# Slicing bounds for crossed lines on adjacent wiring levels

**Lecturer:** Take two wiring levels, each of thickness $t$, separated by a dielectric gap of thickness $b$. The lower level carries parallel metal lines along $x$, the upper level carries parallel metal lines along $y$. Both sets have width $w$ and pitch $p$, and dielectric fills the rest. One crossing with its surroundings is a cell of area $A=p^2$ and height $H=2t+b$, with both lines centred.

Heat flows upward, along $z$. The bottom face is held at temperature $\Theta>0$ and the top face at $0$, so temperatures are counted from the top face. The line pattern is mirror-symmetric about the cell's side faces, so no heat crosses them. With $Q$ the heat per unit time entering at the bottom,

$$G=\frac{Q}{\Theta},\qquad k_{\rm eff}=\frac{GH}{A}.$$

**Student:** And you want $G$ without solving a three-dimensional problem.

**Lecturer:** I want two numbers that enclose it. Let $k(x,y,z)$ be the local conductivity, $k_m$ in metal and $k_d$ in dielectric. Define

$$K(z)=\int k\,dA,\qquad r(x,y)=\int_0^H\frac{dz}{k}.$$

Perfectly conducting planes inserted at every height make the temperature a function of $z$ alone. Then $Q=-K\,dT/dz$, and integration over $z$ gives $\Theta=Q\int dz/K$. Insulating walls around every vertical column make each column carry $\Theta\,dA/r$. The two sliced cells have the conductances

$$G_{\rm iso}=\left[\int_0^H\frac{dz}{K(z)}\right]^{-1},\qquad G_{\rm adi}=\int\frac{dA}{r(x,y)}.$$

The claim is $G_{\rm adi}\le G\le G_{\rm iso}$.

**Student:** At what temperature do I hold the inserted planes?

**Lecturer:** You don't hold them. Each plane floats: it takes the uniform temperature at which the heat arriving from below equals the heat leaving above. A plane clamped from outside could exchange heat with its clamp. The heat entering at the bottom could then differ from the heat leaving at the top, and $Q/\Theta$ would no longer describe the cell.

## First derivation: inequalities on the true field

**Lecturer:** Let $T$ be the true temperature in the unsliced cell. It obeys $\nabla\cdot(k\nabla T)=0$, and both $T$ and the normal heat flux are continuous at material boundaries. Since no heat is produced and none leaves through the sides, the same $Q$ crosses every height:

$$Q=-\int k\,\frac{\partial T}{\partial z}\,dA .$$

Next, $k|\nabla T|^2=\nabla\cdot(Tk\nabla T)$. Integrate this over the cell. Contributions from the two sides of each material boundary cancel, the side faces give zero, the top gives zero because $T=0$ there, and the bottom gives $\Theta Q$. Hence

$$Q\Theta=\int k|\nabla T|^2\,dV\;\ge\;D,\qquad D=\int k\left(\frac{\partial T}{\partial z}\right)^2dV .$$

The inequality comes from dropping the lateral gradients, which enter as squares. Also $Q>0$, because $T$ is not constant.

**Student:** So far this is one inequality pointing one way. You need two bounds pointing opposite ways.

**Lecturer:** I bound $D$ from below twice. First, work plane by plane. Apply the Cauchy–Schwarz inequality to $\sqrt k$ and $\sqrt k\,\partial T/\partial z$ at fixed height:

$$Q^2\le K(z)\int k\left(\frac{\partial T}{\partial z}\right)^2dA .$$

Divide by $K(z)$ and integrate over $z$. The result is $D\ge Q^2/G_{\rm iso}$, so

$$Q\Theta\ge \frac{Q^2}{G_{\rm iso}}\quad\Rightarrow\quad G=\frac Q\Theta\le G_{\rm iso}.$$

Second, work column by column. At fixed $(x,y)$ the total temperature drop is $\Theta=-\int(\partial T/\partial z)\,dz$. Cauchy–Schwarz with $1/\sqrt k$ and $\sqrt k\,\partial T/\partial z$ gives

$$\Theta^2\le r(x,y)\int_0^H k\left(\frac{\partial T}{\partial z}\right)^2dz .$$

Divide by $r$ and integrate over the area. The result is $D\ge\Theta^2G_{\rm adi}$, so

$$Q\Theta\ge\Theta^2G_{\rm adi}\quad\Rightarrow\quad G\ge G_{\rm adi}.$$

**Student:** I object. You threw away the same positive term both times, and it produced an upper bound once and a lower bound once.

**Lecturer:** Look at what stands on the right. In the first case it is $Q^2$, because every plane passes the same heat. Dividing by $Q$ leaves a minimum temperature drop for given heat. In the second case it is $\Theta^2$, because every column spans the same drop. Dividing by $\Theta$ leaves a minimum heat for given drop. A minimum drop caps the conductance, and a minimum heat supports it.

## Second derivation: turning the lateral conduction up and down

**Student:** That proof never inserts a plane or a wall. I could still imagine that a conducting plane drags heat sideways into poor dielectric and makes things worse.

**Lecturer:** Then let us do the insertion itself, on a network. Divide the cell into vertical columns $i$ of area $A_i$ and layers $j=1,\dots,n$ of thickness $d_j$, with divisions that follow the material boundaries. Put a node where each column meets each dividing plane. A vertical link then lies in one material:

$$v_{ij}=\frac{k_{ij}A_i}{d_j}.$$

Neighbouring nodes in the same interior plane are joined by lateral links $s\,c_e$ with $c_e>0$. At $s=1$ they have the lateral conductances of the material they represent. The factor $s$ is our control.

For link $e$ let $g_e$ be its conductance, $U_e$ the temperature drop along it and $J_e=g_eU_e$ its heat current. Heat balances at each interior node. Take any other set of node temperatures, with drops $U'_e$, bottom value $\Theta'$ and top value $0$. Grouping the sum by nodes gives

$$\sum_e J_eU'_e=Q\Theta',$$

since the net outflow is zero at interior nodes and $Q$ at the bottom.

**Student:** Why is the freedom to choose other temperatures useful?

**Lecturer:** Because we can choose rates of change. Setting $U'=U$ gives $Q\Theta=\sum_e g_eU_e^2$. Now vary $s$ at fixed $\Theta$, with a dot for $d/ds$:

$$\dot Q\,\Theta=\sum_e\dot g_eU_e^2+2\sum_eJ_e\dot U_e .$$

The drops $\dot U_e$ belong to node values $\dot T$ that vanish at both end faces, so the last sum is zero. The vertical links do not depend on $s$. What remains is

$$\frac{dG}{ds}=\sum_{\rm lateral}c_e\left(\frac{U_e}{\Theta}\right)^2\ge0 .$$

The derivative exists for $s\ge0$: vertical links tie every node to the end faces, so the matrix of the node equations is positive definite and the temperatures are rational functions of $s$.

**Student:** So your sideways drag into dielectric appears as a square and can't lower $G$.

**Lecturer:** Yes. Now the two ends. At $s=0$ no heat passes between columns. That is the cell with insulating walls:

$$G(0)=\sum_i\Big(\sum_j\frac1{v_{ij}}\Big)^{-1}=\sum_i\frac{A_i}{\sum_j d_j/k_{ij}}=G_{\rm adi}.$$

For $s\to\infty$, note that each interior temperature is a weighted mean of its neighbours, so all temperatures lie between $0$ and $\Theta$. With $V_j=\sum_iv_{ij}$ this gives $Q\le V_1\Theta$, and therefore

$$s\sum_{\rm lateral}c_eU_e^2\le Q\Theta\le V_1\Theta^2 .$$

The lateral drops go to zero, and every plane approaches one temperature $\tau_j$. Since $Q$ rises with $s$ and is bounded, it has a limit. Lateral currents cancel when the node balances of a plane are added, so in the limit $Q=V_j(\tau_{j-1}-\tau_j)$ for every layer. Adding the drops,

$$G(\infty)=\Big(\sum_j\frac1{V_j}\Big)^{-1}=G_{\rm iso}.$$

The unsliced network sits at $s=1$, so $G(0)\le G(1)\le G(\infty)$. Refining the mesh leaves both ends unchanged, because $k$ is constant within each link's material. The bounds therefore pass to the limit of $G(1)$, which is the conductance of the cell.

## The crossed lines

**Student:** Fine. What do the integrals give for our crossing?

**Lecturer:** Let $f=w/p$. A plane through either level cuts metal over the fraction $f$ of its area, and a plane in the gap cuts none. So

$$G_{\rm iso}=A\left[\frac{2t}{fk_m+(1-f)k_d}+\frac b{k_d}\right]^{-1}.$$

A vertical column meets two lines with area fraction $f^2$, one line with $2f(1-f)$, and none with $(1-f)^2$. So

$$G_{\rm adi}=A\left[\frac{f^2}{\dfrac{2t}{k_m}+\dfrac b{k_d}}+\frac{2f(1-f)}{\dfrac t{k_m}+\dfrac{t+b}{k_d}}+\frac{(1-f)^2k_d}{2t+b}\right].$$

**Student:** Infinitely many planes and walls for two short formulas?

**Lecturer:** Two planes give the same upper bound: one on top of the lower level, one under the upper level. Between isothermal faces, each layer has a conductivity independent of $z$. A temperature linear in $z$ then solves the heat equation with no lateral flux, and the layer conducts $K/(\text{thickness})$. Likewise, walls along the planes of the line sidewalls, extended through the full height, give the lower bound. Each piece they enclose has a conductivity that depends on $z$ alone.

**Student:** Numbers, please.

**Lecturer:** Take $p=$ 200 nm, $w=$ 100 nm, $t=$ 200 nm and $b=$ 150 nm. For this model cell I assume $k_m=$ 200 W/(m K) and $k_d=$ 1.2 W/(m K). The results are the model's.

| Quantity | Insulating walls | Conducting planes |
|---|---|---|
| $G$ in W/K | 1.69 × 10⁻⁷ | 3.10 × 10⁻⁷ |
| $k_{\rm eff}$ in W/(m K) | 2.32 | 4.26 |

**Student:** I'd report the midpoint and call it the answer.

**Lecturer:** The bounds don't single out the midpoint. They do limit its error to half the distance between them, which here is 29.5 % of the midpoint value.

The plot below shows both bounds on $k_{\rm eff}$ as the line width $w$ varies, with $p=$ 200 nm, $t=$ 200 nm, $b=$ 150 nm and the two conductivities held fixed. The bounds meet at $w=0$ and $w=p$, where each level is a single material. In between they separate, because the upper bound rises steeply already for narrow lines, while the lower one climbs slowly at first and gains most of its height for wide lines.

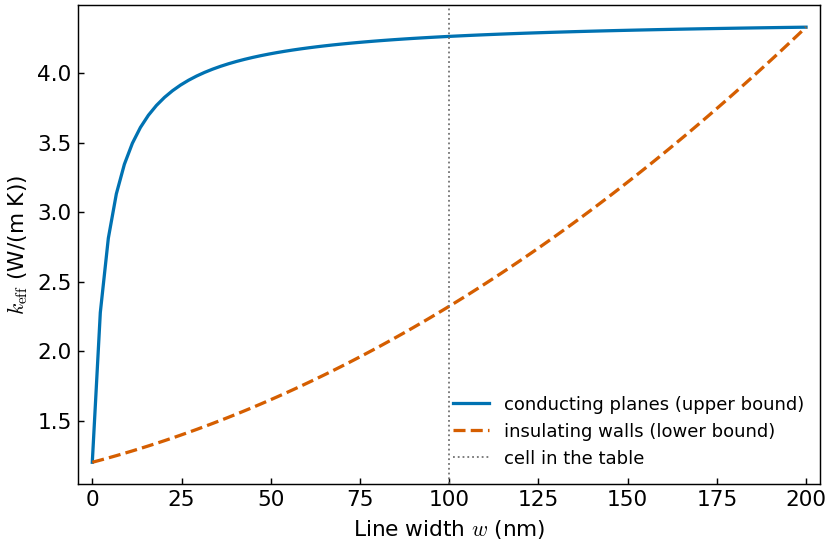

**Student:** Can I watch the control $s$ at work?

**Lecturer:** Use a coarse network. Merge equal stacks into four columns: metal on both levels, metal below, metal above, and no metal. Keep the two interior planes at the gap's faces. In each plane, link the columns in a ring, so that linked columns differ on one level. Assume $c_e=k_dA/t$ for every lateral link. This choice serves the demonstration, so the middle rows below belong to the network and do not estimate the cell.

| $s$ | $k_{\rm eff}$ of the network in W/(m K) |
|---|---|
| 0 | 2.32 |
| 1 | 3.48 |
| 5 | 4.03 |
| 25 | 4.21 |
| $\infty$ | 4.26 |

The values climb from the wall bound to the plane bound, as the sign of $dG/ds$ requires.

**Student:** One last objection. Would insulating sheets *across* the flux also give a lower bound?

**Lecturer:** Yes, and a complete sheet gives $G\ge0$. A perfect conductor joining the two end faces gives an infinite upper bound. Both statements are true and carry no information. Planes normal to the mean flux and walls parallel to it leave the vertical conduction in place, so their bounds are finite and positive.

## What each route assumes

**Student:** Then which premises am I signing for?

**Lecturer:** Both routes share the physical ones:

- steady heat flow by Fourier's law, with no heat production in the cell;
- a positive, scalar conductivity that does not depend on temperature;
- continuous temperature at material boundaries, so no interface resistance;
- isothermal end faces and insulated side faces.

The first route further assumes a true field regular enough for the divergence theorem, with finite $\int k|\nabla T|^2dV$. It needs no mesh and no sliced comparison field, and it covers any bounded $k(x,y,z)$ with a positive minimum.

The second route assumes a conductivity that is constant in each block, a mesh that follows the blocks, lateral links that connect all nodes of each interior plane, and convergence of the refined networks to the cell. It uses no Cauchy–Schwarz inequality. In return it shows the path between the two bounds: the same cell, with its lateral conduction switched off or made perfect.